\section*{A constant pressure error in second-law and third-law enthalpies}

\subsection*{Problem}

A silicon surface evaporates freely into vacuum, $\mathrm{Si(s)}\to\mathrm{Si(g)}$ (Langmuir evaporation). Its mass loss per unit area and time, $j$, is recorded at four temperatures. Use the following model.

\begin{itemize}
\item The vapour is an ideal gas of a single species, atoms of mass $m=28.085$ amu, with an assumed electronic degeneracy $g=9$ and no further electronic levels.
\item The sample stays solid and is treated as a harmonic Debye crystal with $\Theta=645$ K (compiled value, R\aa sander 2015). Its $pV$ term is omitted.
\item A fraction $\alpha$ of the atoms striking the surface condenses. This coefficient is unknown but independent of temperature.
\item The surface emits at the same rate in vacuum as under its saturated vapour, and in vacuum no emitted atom returns.
\end{itemize}

The standard pressure is $p^\circ=100$ kPa, and $H_0$ denotes the standard molar enthalpy of sublimation at 0 K. The readings below are synthetic. They were generated from this model with assumed values of $H_0$ and $\alpha$, disclosed in Step 5, so all numerical results belong to the model.

\begin{center}
\begin{tabular}{cc}
$T$ (K) & $j$ (mg m$^{-2}$ s$^{-1}$) \\ \hline
1400 & $0.016752$ \\
1480 & $0.13150$ \\
1560 & $0.83332$ \\
1640 & $4.3996$
\end{tabular}
\end{center}

An analyst converts $j$ to pressure as though $\alpha$ were 1.

\begin{enumerate}
\item[(a)] Find the apparent pressures.
\item[(b)] Derive how a constant factor in the pressures affects the second-law and third-law values of $H_0$, and evaluate both.
\item[(c)] Find $\alpha$ and correct the third-law values.
\item[(d)] What changes if a calibration error doubles every reading? Does a straight second-law plot prove that $\alpha$ is constant?
\end{enumerate}

\subsection*{Solution}

\subsubsection*{Step 1. From mass loss to pressure}

\textbf{Predict.} If $\alpha<1$, will the analyst's pressures lie above or below the equilibrium pressure $p_{\mathrm{eq}}$?

\medskip
The saturated vapour has number density $p_{\mathrm{eq}}/k_BT$. By the Maxwell distribution of the velocity component $v$ normal to the surface, the number of atoms arriving per unit area and time is
\begin{equation}
\frac{p_{\mathrm{eq}}}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mv^2/2k_BT}\,dv
=\frac{p_{\mathrm{eq}}}{\sqrt{2\pi mk_BT}}.
\end{equation}
At equilibrium, emission balances the fraction $\alpha$ of this flux that condenses. The same emission continues in vacuum, so $j=\alpha p_{\mathrm{eq}}\sqrt{m/2\pi k_BT}$. The analyst's apparent pressure is therefore
\begin{equation}\label{eq:papp}
p=j\sqrt{\frac{2\pi k_BT}{m}}=\alpha\,p_{\mathrm{eq}},
\end{equation}
which is too low when $\alpha<1$. At 1400 K,
\begin{equation}
p=\left(1.6752 \times 10^{-8}\ \mathrm{kg\,m^{-2}\,s^{-1}}\right)\left(1613.7\ \mathrm{m\,s^{-1}}\right)=2.7034 \times 10^{-5}\ \mathrm{Pa}.
\end{equation}
The table in Step 4 lists all four pressures.

\subsubsection*{Step 2. Two routes to the enthalpy}

For each phase define the Gibbs energy function $\Phi=-[G^\circ(T)-H^\circ(0)]/T$. The partition function of the ideal gas gives
\begin{equation}\label{eq:gas}
\Phi_{\mathrm g}=R\ln\frac{g\,k_BT}{p^\circ\Lambda^3},\qquad
\Lambda=\frac{h}{\sqrt{2\pi mk_BT}}.
\end{equation}
In the solid, a mode of frequency $\nu$ contributes $k_BT\ln(1-e^{-h\nu/k_BT})$ to the free energy above its zero-point energy, which is counted in $H^\circ(0)$. One mole has $9N_Au^2\,du$ modes in the interval $du$, where $u=h\nu/k_B\Theta$ runs from 0 to 1. With $x=\Theta/T$, summing the modes and expanding for small $x$ gives
\begin{equation}\label{eq:solid}
\begin{aligned}
\Phi_{\mathrm s}&=-9R\int_0^1u^2\ln\left(1-e^{-ux}\right)du\\
&=R\left(1-3\ln x+\frac{9x}{8}-\frac{3x^2}{40}+\frac{x^4}{2240}-\cdots\right).
\end{aligned}
\end{equation}
The crystal's entropy vanishes at 0 K, in accord with the third law, and $\Delta\Phi=\Phi_{\mathrm g}-\Phi_{\mathrm s}$ contains no adjustable constant.

Equilibrium requires $-RT\ln(p_{\mathrm{eq}}/p^\circ)=\Delta G^\circ=H_0-T\Delta\Phi$. For any pressure $p$, define
\begin{equation}\label{eq:Y}
Y=\Delta\Phi-R\ln\frac{p}{p^\circ}.
\end{equation}
Then $Y=H_0/T$ when $p=p_{\mathrm{eq}}$.

\medskip
\textbf{Predict.} How can you extract $H_0$ from a single point? How can you extract it from several points without knowing a constant added to $Y$?

\medskip
A single point gives the \emph{third-law} value. The least-squares slope of $Y$ against $z=1/T$, with a free intercept, gives the \emph{second-law} value:
\begin{equation}\label{eq:routes}
H_{\mathrm{III}}(T_i)=T_iY_i,\qquad
H_{\mathrm{II}}=\frac{\sum_i(z_i-\bar z)Y_i}{\sum_i(z_i-\bar z)^2}.
\end{equation}
A bar denotes the mean over the points. The intercept is $C=\bar Y-H_{\mathrm{II}}\bar z$.

\subsubsection*{Step 3. Insert the pressure error}

\textbf{Predict.} Let $p=fp_{\mathrm{eq}}$ with a constant $f>0$, the temperatures and $\Delta\Phi$ being correct. Does the line of $Y$ against $1/T$ tilt, or does it move parallel to itself?

\medskip
The logarithm in Eq.~\eqref{eq:Y} turns the factor into an added constant:
\begin{equation}\label{eq:line}
Y=\frac{H_0}{T}-R\ln f.
\end{equation}
The numerator of $H_{\mathrm{II}}$ changes by $-R\ln f\sum_i(z_i-\bar z)$, which is zero because deviations from a mean sum to zero. The line moves parallel to itself. The third-law route, however, multiplies the added constant by $T$. Hence
\begin{equation}\label{eq:result}
\boxed{H_{\mathrm{II}}=H_0,\qquad C=-R\ln f,\qquad H_{\mathrm{III}}(T)=H_0-RT\ln f.}
\end{equation}
Although $H_0$ refers to one fixed temperature, its third-law estimates acquire a false trend,
\begin{equation}\label{eq:trend}
\frac{dH_{\mathrm{III}}}{dT}=-R\ln f.
\end{equation}
Pressures that are too high ($f>1$) give third-law values that are too low and fall with temperature.

\subsubsection*{Step 4. Evaluate the data}

\textbf{Predict.} Equation~\eqref{eq:papp} identifies $f$ with $\alpha$. For $\alpha<1$, will the third-law values lie above or below $H_{\mathrm{II}}$, and which way will they drift?

\medskip
Since $\ln\alpha<0$, they must lie above it and rise with temperature. At 1400 K, Eqs.~\eqref{eq:gas} and \eqref{eq:solid} give $\Phi_{\mathrm g}=180.082$ J mol$^{-1}$ K$^{-1}$ and $\Phi_{\mathrm s}=31.822$ J mol$^{-1}$ K$^{-1}$. Equations~\eqref{eq:Y} and \eqref{eq:routes} then yield
\begin{equation}
H_{\mathrm{III}}=(1400\ \mathrm K)\left(331.439\ \mathrm{J\,mol^{-1}\,K^{-1}}\right)=464.0\ \mathrm{kJ\,mol^{-1}}.
\end{equation}
Repeating the calculation at each temperature gives the following table.

\begin{center}
\begin{tabular}{ccccc}
$T$ & $p$ & $\Delta\Phi$ & $Y$ & $H_{\mathrm{III}}$ \\
(K) & (mPa) & (J mol$^{-1}$ K$^{-1}$) & (J mol$^{-1}$ K$^{-1}$) & (kJ mol$^{-1}$) \\ \hline
1400 & $0.027034$ & 148.260 & 331.439 & 464.0 \\
1480 & $0.21818$ & 148.248 & 314.064 & 464.8 \\
1560 & $1.4195$ & 148.227 & 298.472 & 465.6 \\
1640 & $7.6843$ & 148.197 & 284.401 & 466.4
\end{tabular}
\end{center}

The second-law slope is
\begin{equation}
H_{\mathrm{II}}=\frac{0.0027347\ \mathrm{J\,mol^{-1}\,K^{-2}}}{6.0770 \times 10^{-9}\ \mathrm{K^{-2}}}=450.0\ \mathrm{kJ\,mol^{-1}}.
\end{equation}

\textbf{Predict.} The third-law values span 2.4 kJ mol$^{-1}$. Is their mean that close to $H_0$?

\medskip
The mean is 465.2 kJ mol$^{-1}$, too high by 15.2 kJ mol$^{-1}$. For any $f\ne1$, Eq.~\eqref{eq:result} gives
\begin{equation}
\frac{\bar H_{\mathrm{III}}-H_0}{H_{\mathrm{III}}(T_4)-H_{\mathrm{III}}(T_1)}=\frac{\bar T}{T_4-T_1}=6.33,
\end{equation}
where $T_1$ and $T_4$ are the lowest and highest temperatures. Narrowing the range about the same $\bar T$ would improve the agreement among the values and leave the error of their mean unchanged.

\subsubsection*{Step 5. Recover the coefficient}

\textbf{Predict.} Which parameter of the fitted line contains $\alpha$?

\medskip
By Eq.~\eqref{eq:result} it is the intercept:
\begin{equation}
\begin{aligned}
C&=(307.094-297.084)\ \mathrm{J\,mol^{-1}\,K^{-1}}=10.01\ \mathrm{J\,mol^{-1}\,K^{-1}},\\
\alpha&=e^{-C/R}=0.300.
\end{aligned}
\end{equation}
The drift of the third-law values, 10.0 J mol$^{-1}$ K$^{-1}$, equals $C$, as Eq.~\eqref{eq:trend} requires. Adding $RT\ln\alpha$ to each of them removes the trend and gives 450.0 kJ mol$^{-1}$ at all four temperatures. The analysis thus recovers the values assumed in generating the readings, $H_0=450$ kJ mol$^{-1}$ and $\alpha=0.3$.

\subsubsection*{Step 6. What the fit can separate}

\textbf{Predict.} If every reading is doubled, which of $H_{\mathrm{II}}$, $H_{\mathrm{III}}$ and the inferred $\alpha$ change?

\medskip
Now $f=2\alpha$, and $H_{\mathrm{II}}$ stays at 450.0 kJ mol$^{-1}$. Each third-law value drops by $RT\ln2$, which is 8.07 kJ mol$^{-1}$ at 1400 K and 9.45 kJ mol$^{-1}$ at 1640 K. The intercept gives $f=0.600$. It measures the product of $\alpha$ and the calibration factor, so finding $\alpha$ requires calibrated readings.

The four third-law values of Step 4 lie close to one another but far above $H_0=450$ kJ mol$^{-1}$, as the plot of $H_{\mathrm{III}}=H_0-RT\ln f$ against $T$ shows. Doubling the readings, from $f=0.3$ to $f=0.6$, lowers both the drift and the error. Extended to $T=0$, the two lines meet at $H_0$, the value that the second-law route gives for either set of readings.

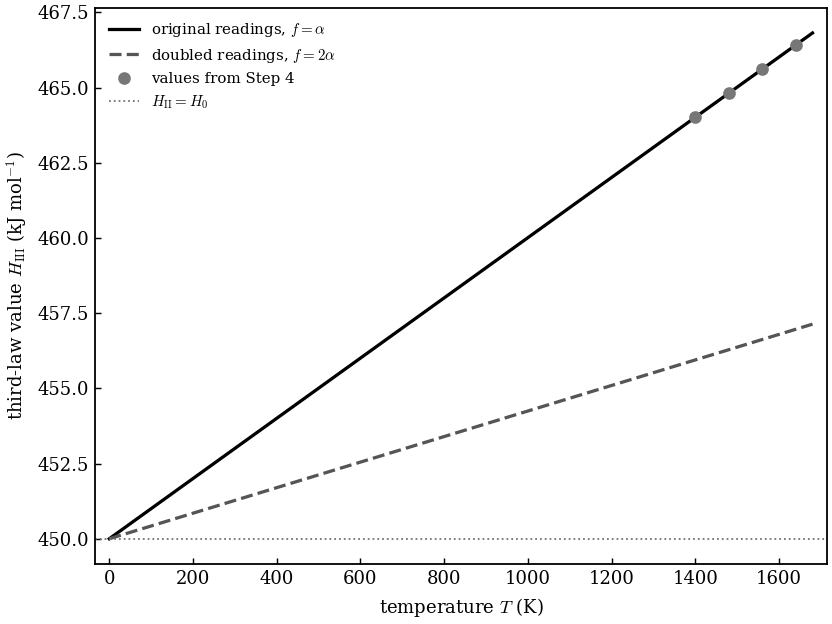

\medskip
\textbf{Predict.} Would the plot curve if the coefficient were $\alpha_0e^{-E/RT}$, with constants $\alpha_0$ and $E$?

\medskip
Substituting this coefficient for $f$ in Eq.~\eqref{eq:line} gives
\begin{equation}
Y=\frac{H_0+E}{T}-R\ln\alpha_0,
\end{equation}
again a straight line, but with slope $H_0+E$. Straightness therefore does not prove that $\alpha$ is constant, and the identification $H_{\mathrm{II}}=H_0$ rests on the premise that the pressure factor is independent of temperature.